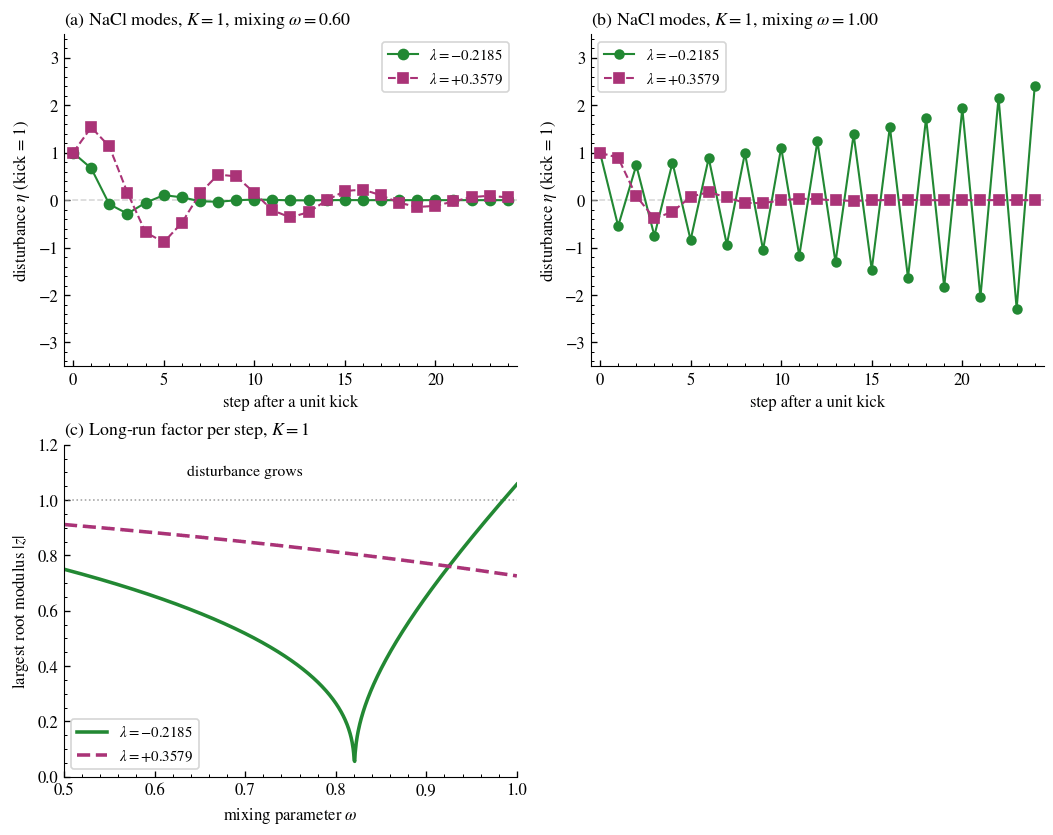

NaCl, minimal-basis Hartree–Fock, frozen geometry. One self-consistency step per time step, starting from a guess extrapolated from three earlier steps ($K=1$). The curves are the two extreme modes; $\lambda$ is the factor by which plain iteration multiplies an error.

The green curve in (c) plunges almost to zero, while the magenta one just slopes down. Why there?

Mixing passes on a fraction $\xi=1-\omega(1-\lambda)$ of the guess's error. If $\xi=0$, the kick is forgotten. For green that needs $\omega=1/1.2185=0.821$, right at the dip. For magenta, $\omega=1/0.6421=1.56$, far off the axis. Explanation holds.

Past the dip, $\xi$ is negative and green flips sign at each step, as in (b). Growth starts at $\xi=-1/5$, so $\omega=1.2/1.2185=0.985$. The green curve meets the dotted line there.

I want the slower mode to die as fast as possible, so I follow whichever curve is higher and look for its lowest point. That's the crossing: my $\omega$ for this model.

Before using it elsewhere: a larger basis (def2-SVP) gives $\lambda=-0.34$ at equilibrium. The limit becomes $1.2/1.34=0.90$, left of my crossing, so that setting would blow up. For an unknown real spectrum within $(-1,1)$, I'll take $\omega=0.60$ and accept panel (a)'s slow magenta ringing.